# Do doubly charged vacancies pile up at the metal?

You read the swelling grey region as a crowd of doubly charged vacancies gathering at the cobalt. But the heights are shares of the vacancies present at each depth, not numbers. The number of doubly charged vacancies actually falls towards the metal, and you can work out by how much from the colours. Follow one vacancy, an empty cobalt site, through the oxide from right to left.

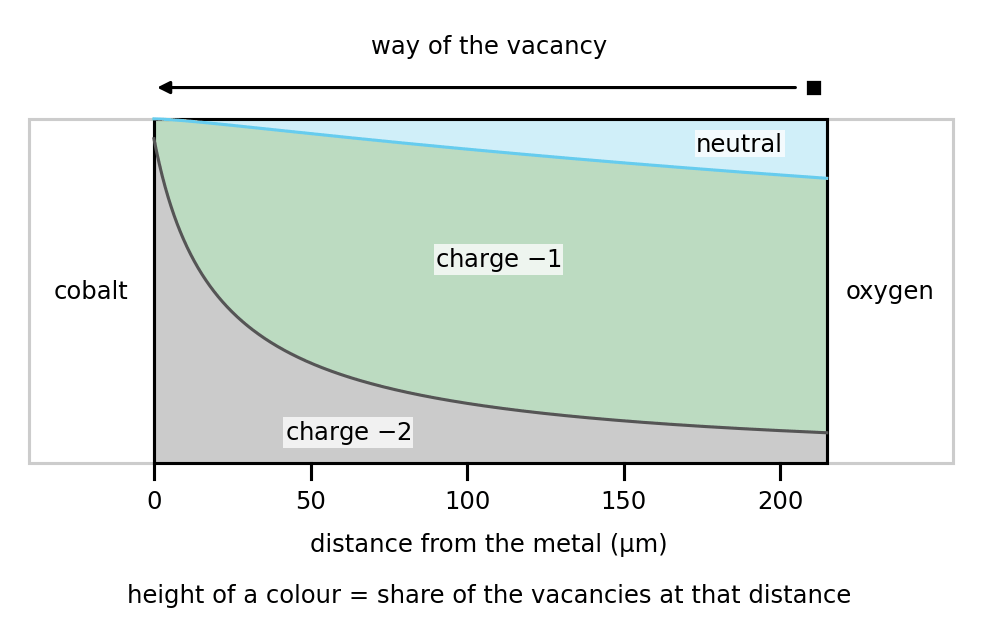

**Setting out.** At the oxygen side, our vacancy is most likely in the green state: charge −1, with one hole (a missing electron) bound to it. It can release that hole and become −2, or catch one and go back. These exchanges are fast compared with its journey, so they stay in equilibrium:

$$\mathrm{V^{-}\rightleftharpoons V^{2-}+h^{+}},\qquad p\propto\frac{\text{green}}{\text{grey}}$$

Here $p$ is the concentration of free holes. At the right edge, green is about 74% and grey about 9%, a ratio of roughly 8.

**On the way.** Move left until green and grey are equally tall, and read the distance there. Over all the oxide crossed so far, $p has$ dropped by that factor of 8.

**Arriving.** In the short stretch that remains, the ratio goes from 1 to about 6/94, so $p$ drops by another factor of 16. The same flow of vacancies has to pass every depth, which makes the concentrations fall at a roughly steady rate. When little is left, a steady fall removes a large fraction of it. With free holes so scarce, a released hole is seldom replaced, and our vacancy is nearly always −2. At the metal, a cobalt atom fills it and the journey ends.

**Now count.** Altogether $p$ falls about 130-fold. The holes must balance the vacancies' negative charge, so the total number of vacancies is proportional to $p$ divided by the average charge per vacancy, taken without its sign:

- oxygen side: $0.74+2\times0.09=0.92$
- metal side: $0.06+2\times0.94=1.94$

The total therefore falls by a factor of

$$130\times\frac{1.94}{0.92}\approx 270.$$

Meanwhile the grey share rises by a factor of $94/9\approx10$. Doubly charged vacancies are thus about 27 times **rarer** at the metal than at the oxygen side. They dominate there because the other kinds have dwindled even more.

One caution: this is a model of cobalt monoxide after 10 hours of growth near 1300 K, with rough parameters and vacancies that don't interact. The real split between the charge states isn't established, and electrical forces between the defects could change it considerably. The difference between a share and a number remains.